Lecturer: Set ħ = c = 1 until we put in numbers. The metric is g = diag(1, −1, −1, −1), and repeated indices are summed. Greek indices run over 0, x, y, z and Latin ones over x, y, z. All indices after a caret are upper, so ∂^0 = ∂/∂t and ∂^x = −∂/∂x. The gamma matrices obey γ^μ γ^ν + γ^ν γ^μ = 2g^μν. In 2 × 2 blocks, written row by row with the Pauli matrices σ_i, choose

γ^0 = [1, 0; 0, −1],  γ^i = [0, σ_i; −σ_i, 0],  Σ_i = [σ_i, 0; 0, σ_i].

For a free field of mass m > 0, with ψ̄ = ψ†γ^0, the Lagrangian density is

ℒ = ψ̄(iγ^μ ∂_μ − m)ψ.  (1)

Varying ψ̄ and ψ in the action gives

iγ^μ ∂_μψ = mψ,  i(∂_μψ̄)γ^μ = −mψ̄.  (2)

Student: Then ℒ is zero on every solution. How can an energy or a pressure come out of zero?

Lecturer: Noether's theorem uses the derivatives of ℒ with respect to the field gradients, and these need not vanish where ℒ does. First treat ψ and ψ̄ alike. Define a ∂↔ b = a(∂b) − (∂a)b and the current j^μ = ψ̄γ^μ ψ. Subtracting the divergence (i/2)∂_μ j^μ from ℒ leaves (2) unchanged and gives the real density

ℒ′ = (i/2) ψ̄γ^μ ∂↔_μ ψ − mψ̄ψ,

which also vanishes on solutions. Invariance under translations then gives the conserved canonical tensor. Its term −g^μν ℒ′ drops out, leaving

T^μν = (i/2) ψ̄γ^μ ∂↔^ν ψ = −Im(ψ̄γ^μ ∂^ν ψ),  ∂_μ T^μν = 0.  (3)

Here T^00 is the energy density, T^i0 the energy flux, T^0i the momentum density, and T^ij the flux of j-momentum along i.

Student: One index sits on a matrix and the other on a derivative, so it looks unsymmetric. But perhaps the Dirac equation makes it symmetric anyway.

Lecturer: Try one mode in a periodic cube of side L and volume V = L³. Take ψ = u exp(−ip_μ x^μ)/√V, with u†u = 1 and p^0 = E = √(m² + |p|²). Equations (2) become γ^ν p_ν u = mu and ūγ^ν p_ν = mū. Placing the anticommutator of γ^μ and γ^ν p_ν between ū and u gives m ūγ^μ u = p^μ ūu. The case μ = 0 fixes ūu = m/E, and therefore

j^μ = p^μ/(EV),  ψ̄ψ = m/(EV),  T^μν = p^μ p^ν/(EV).  (4)

Student: That is symmetric, so there is nothing to repair.

Lecturer: It shows that a model of the asymmetry needs at least two modes. Take momenta +p and −p along x, with p = 2π/L, both with spin up along z in their rest frames. Their spinors are the columns

u± = √[(E + m)/(2E)] (1, 0, 0, ±η),  η = p/(E + m).

They solve (2) because (E + m)η = p and pη = E − m. Put one electron into the sum of the two modes with equal amplitudes, and write n = 1/V:

ψ = A exp(−iEt) (cos px, 0, 0, iη sin px),  A² = n(E + m)/E.  (5)

The bilinears follow from three relations:

A²(1 + η²) = 2n,  A²(1 − η²) = 2n(m/E),  A²η = np/E.

Define the spin density as s = ½ ψ†Σψ. The first and fourth components of ψ have opposite signs under both γ^0 and Σ_z, so

ψ†ψ = n[1 + (m/E) cos 2px],
ψ̄ψ = n[m/E + cos 2px],
s_z = (n/2)[m/E + cos 2px].  (6)

The matrices Σ_x and Σ_y connect the occupied components to empty ones, so s_x = s_y = 0.

Student: It is a standing wave. Surely nothing flows.

Lecturer: Work out the current. With ψ₁ and ψ₄ the two occupied components, j^x = 2 Re(ψ₁*ψ₄) = 0 and j^z = 0, but

j^y = 2 Im(ψ₁*ψ₄) = n(p/E) sin 2px.

Now use (3). The time dependence gives T^μ0 = E j^μ. The field does not depend on y or z, so T^μy = T^μz = 0. For the remaining column, ψ̄γ^μ ∂ψ/∂x is real for μ = 0 and y and zero for μ = z, while for μ = x it equals iA²ηp(cos²px + sin²px). Three of the sixteen components survive:

T^00 = n(E + m cos 2px),
T^xx = np²/E,
T^y0 = np sin 2px.  (7)

Energy flows along y, although the canonical momentum density T^0y is zero. The tensor is unsymmetric on a solution of the Dirac equation.

Student: Why is the stress uniform when the density oscillates?

Lecturer: In a stationary state that depends on x alone, conservation of x-momentum reads ∂T^xx/∂x = 0. Equation (7) satisfies it. Now define the Belinfante tensor as the symmetric part of T:

Θ^μν = ½(T^μν + T^νμ) = (i/4) ψ̄(γ^μ ∂↔^ν + γ^ν ∂↔^μ)ψ.  (8)

The diagonal components are unchanged, and in our model

Θ^0y = Θ^y0 = (np/2) sin 2px.

Compare this with the spin density in (6):

½(∇ × s)_y = −½ ∂s_z/∂x = (np/2) sin 2px.  (9)

The momentum density gained is half the curl of the spin density. For the trace, use E² − p² = m²:

Θ^00 − Θ^xx = n(m²/E + m cos 2px) = mψ̄ψ.  (10)

Student: Give me a case in which the electron is relativistic and the two sides are worked out separately.

Lecturer: Take L = 2 pm and the electron mass. Then pc = 620 keV, mc² = 511 keV and E = 803 keV. Look at x = L/12, and divide every density by n.

The energy density gives 1058.9 keV and the stress gives 478.4 keV. Their difference is 580.5 keV, and mc²ψ̄ψ from (6) gives 580.5 keV.

The canonical momentum density is zero. The symmetrised one gives 268.4 keV/c, and differentiating the spin density for half its curl gives 268.4 keV/c.

Student: Two modes could hide a coincidence. Besides, (3) is conserved on its first index. You have added the transpose, and you have not shown that the transpose is conserved.

Lecturer: One identity answers both objections. Let γ^μν = ½(γ^μ γ^ν − γ^ν γ^μ), and let γ^λμν be the totally antisymmetric product, equal to γ^λ γ^μ γ^ν for three different indices and zero otherwise. The anticommutation rule gives two forms for it:

γ^λμν = γ^λ γ^μν − g^λμ γ^ν + g^λν γ^μ,
γ^λμν = γ^μν γ^λ + g^λμ γ^ν − g^λν γ^μ.

Take the divergence of ψ̄γ^λμν ψ. Use the first form where the derivative acts on ψ̄ and the second where it acts on ψ. By (2), the leading terms give +im ψ̄γ^μν ψ and −im ψ̄γ^μν ψ, which cancel. What remains is

∂_λ(ψ̄γ^λμν ψ) = ψ̄γ^ν ∂↔^μ ψ − ψ̄γ^μ ∂↔^ν ψ = −2i(T^νμ − T^μν).

Hence, for any smooth solution,

Θ^μν = T^μν + (i/4) ∂_λ(ψ̄γ^λμν ψ).  (11)

Apply ∂_μ. The operator ∂_μ ∂_λ is symmetric in its indices and γ^λμν is antisymmetric, so the added term is conserved by itself. Thus ∂_μ Θ^μν = 0.

Student: I still see no spin in (11).

Lecturer: Set μ = 0 and ν = i. Antisymmetry forces λ to be a spatial index j different from i. For such indices our matrices obey γ^j γ^i = iε_ijk Σ_k, with ε_xyz = 1. It follows that γ^0 γ^j0i = −γ^j γ^i = −iε_ijk Σ_k. The added term becomes ¼ ε_ijk ∂_j(ψ†Σ_k ψ), so

Θ^0i = T^0i + ½(∇ × s)_i.  (12)

For the trace, symmetrising changes nothing, and each of the two equations (2) supplies half of the result:

g_μν Θ^μν = (i/2) ψ̄γ^μ ∂↔_μ ψ = mψ̄ψ.  (13)

Equations (9) and (10) are the two-mode cases of (12) and (13).

Student: Now I have two momentum densities for one electron. Which of them gives its momentum?

Lecturer: Both do. For μ = 0 the added term in (11) is a spatial divergence, which integrates to zero over a periodic box. The total energy and momentum therefore agree; in the model, sin 2px averages to zero.

The difference appears in the angular momentum. For a wave packet in infinite space that falls off fast enough for surface terms to vanish, integration by parts gives

∫ [r × (∇ × s)]_i d³r = ∫ (r_j ∂_i s_j − r_j ∂_j s_i) d³r = (−1 + 3) ∫ s_i d³r.

The factor ½ in (12) cancels this factor of two. The moment of the canonical momentum density is the orbital angular momentum, and the moment of the Belinfante density is orbital plus spin.

Student: Then a gas of electrons, each carrying spin, should have a spin term in its pressure.

Lecturer: Let us calculate it. Assume free electrons at zero temperature, with no interactions and no positrons. Quantise the field with anticommuting operators, so that each mode holds at most one electron, and normal-order the bilinears, so that the vacuum contributes zero. In a state with definite occupation numbers, the expectation value of a bilinear is then the sum of its values in the occupied modes.

Add a second electron to our model, in the difference of the two travelling waves. Up to a phase, that state is (5) shifted by L/4, which reverses the signs of cos 2px and sin 2px. The sum for the pair is

Θ^00 = 2nE,  Θ^xx = 2np²/E,  Θ^0y = 0,

the same as (4) summed over +p and −p. The spin density is now uniform and has no curl. More generally, with definite occupation of plane waves, ψ̄γ^λμν ψ has a constant expectation value, so (11) gives

Θ^μν = T^μν = (1/V) ∑ p^μ p^ν/E,  (14)

summed over the occupied modes. Spin enters through the number of modes, two for each momentum.

Student: Your pair pushes along x and not along y or z. A pressure has to be the same in all directions.

Lecturer: Define the pressure P by Θ^ij = Pδ_ij in the frame where Θ^0i = 0, and fill the two lowest levels of the cube. Zero momentum holds two electrons. The six momenta of magnitude p = 2π/L along ±x, ±y and ±z hold twelve more. The momenta sum to zero, and the off-diagonal stresses vanish because no momentum has two nonzero components. Four electrons contribute to each diagonal stress. With U the total energy, (14) and (4) give

U/V = 2(m + 6E)/V,
P = 4p²/(EV),
m⟨ψ̄ψ⟩ = 2(m + 6m²/E)/V.  (15)

Subtracting, U/V − 3P = m⟨ψ̄ψ⟩, as (13) requires.

Student: You have called a momentum flux the pressure. Is it also the force per area that does work when I compress the box?

Lecturer: Change V at fixed occupation numbers. Since p is proportional to V^(−1/3), we have dE/dV = −p²/(3EV). Then −dU/dV = −12 dE/dV = 4p²/(EV), which is the P of (15).

For the infinite gas of N/V electrons per volume, replace the sum in (14) by twice V∫d³p/(2π)³ over the Fermi sphere. Its radius p_F satisfies N/V = p_F³/(3π²), and the angular average of p^i p^j is |p|²δ_ij/3. With ξ = p_F/m, and each integral running from 0 to p_F,

P = (1/(3π²)) ∫ (p⁴/E) dp = (m⁴/(24π²)) [ξ(2ξ² − 3)√(1 + ξ²) + 3 arsinh ξ],

U/V = (1/π²) ∫ p²E dp = (m⁴/(8π²)) [ξ(2ξ² + 1)√(1 + ξ²) − arsinh ξ],

m⟨ψ̄ψ⟩ = (m²/π²) ∫ (p²/E) dp = (m⁴/(2π²)) [ξ√(1 + ξ²) − arsinh ξ].  (16)

To restore units, replace m⁴ by m⁴c⁵/ħ³ and take ξ = p_F/(mc). Fourteen electrons in our cube have a density of 1.75 × 10³⁶ m⁻³, and the infinite gas at that density has ξ = 1.44. The two systems compare as follows.

Energy density: 2.135 × 10²³ J/m³ in the cube, 2.129 × 10²³ J/m³ in the infinite gas.
Pressure: 3.832 × 10²² Pa in the cube, 3.825 × 10²² Pa in the infinite gas.
Trace mc²⟨ψ̄ψ⟩: 9.858 × 10²² J/m³ in the cube, 9.815 × 10²² J/m³ in the infinite gas.

Student: The pressures agree to within one percent. Does any small box reproduce the infinite gas?

Lecturer: No. With two electrons in the cube, both have zero momentum and (14) gives P = 0, whereas (16) gives a positive pressure at any nonzero density. What holds for every filling is the trace relation, because each mode obeys it separately through E − |p|²/E = m²/E. For an isotropic filling of free electrons it reads

P = (U/V − m⟨ψ̄ψ⟩)/3.

Each occupied mode adds the positive amount m²/(EV) to m⟨ψ̄ψ⟩, so the pressure lies below one third of the energy density. The ratio PV/U is 0.179 for the fourteen electrons and 0.180 for the infinite gas of the same density.

The pressure divided by the energy density, PV/U, is plotted against the side L for the fourteen electrons at fixed occupation numbers, from (15), and for the infinite gas of the same density, from (16), with our example L = 2 pm marked. The two curves stay close together, rising from near zero in a large box, where the rest energy dominates, towards 1/3 in a small one, where the electrons are highly relativistic. The gap below 1/3 is the trace term mVψ̄ψ/(3U), taken as an expectation value.

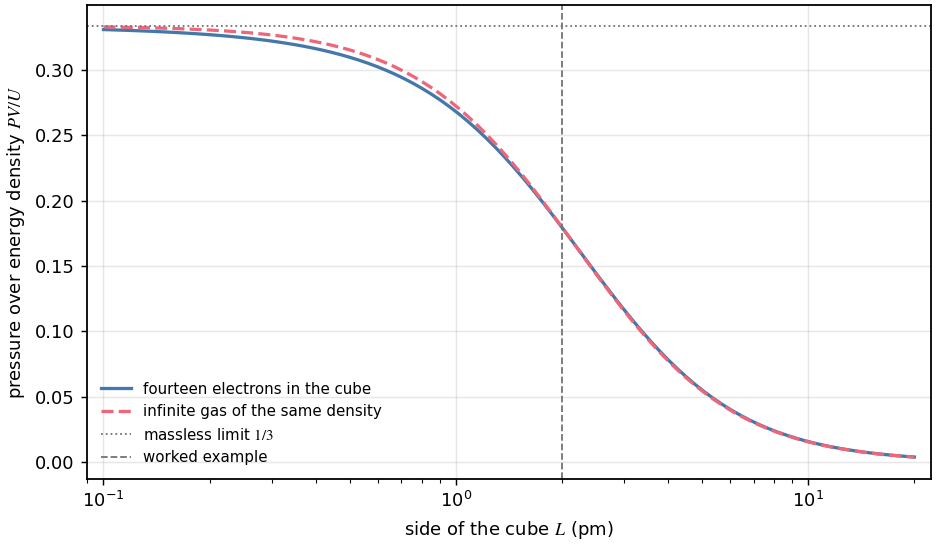

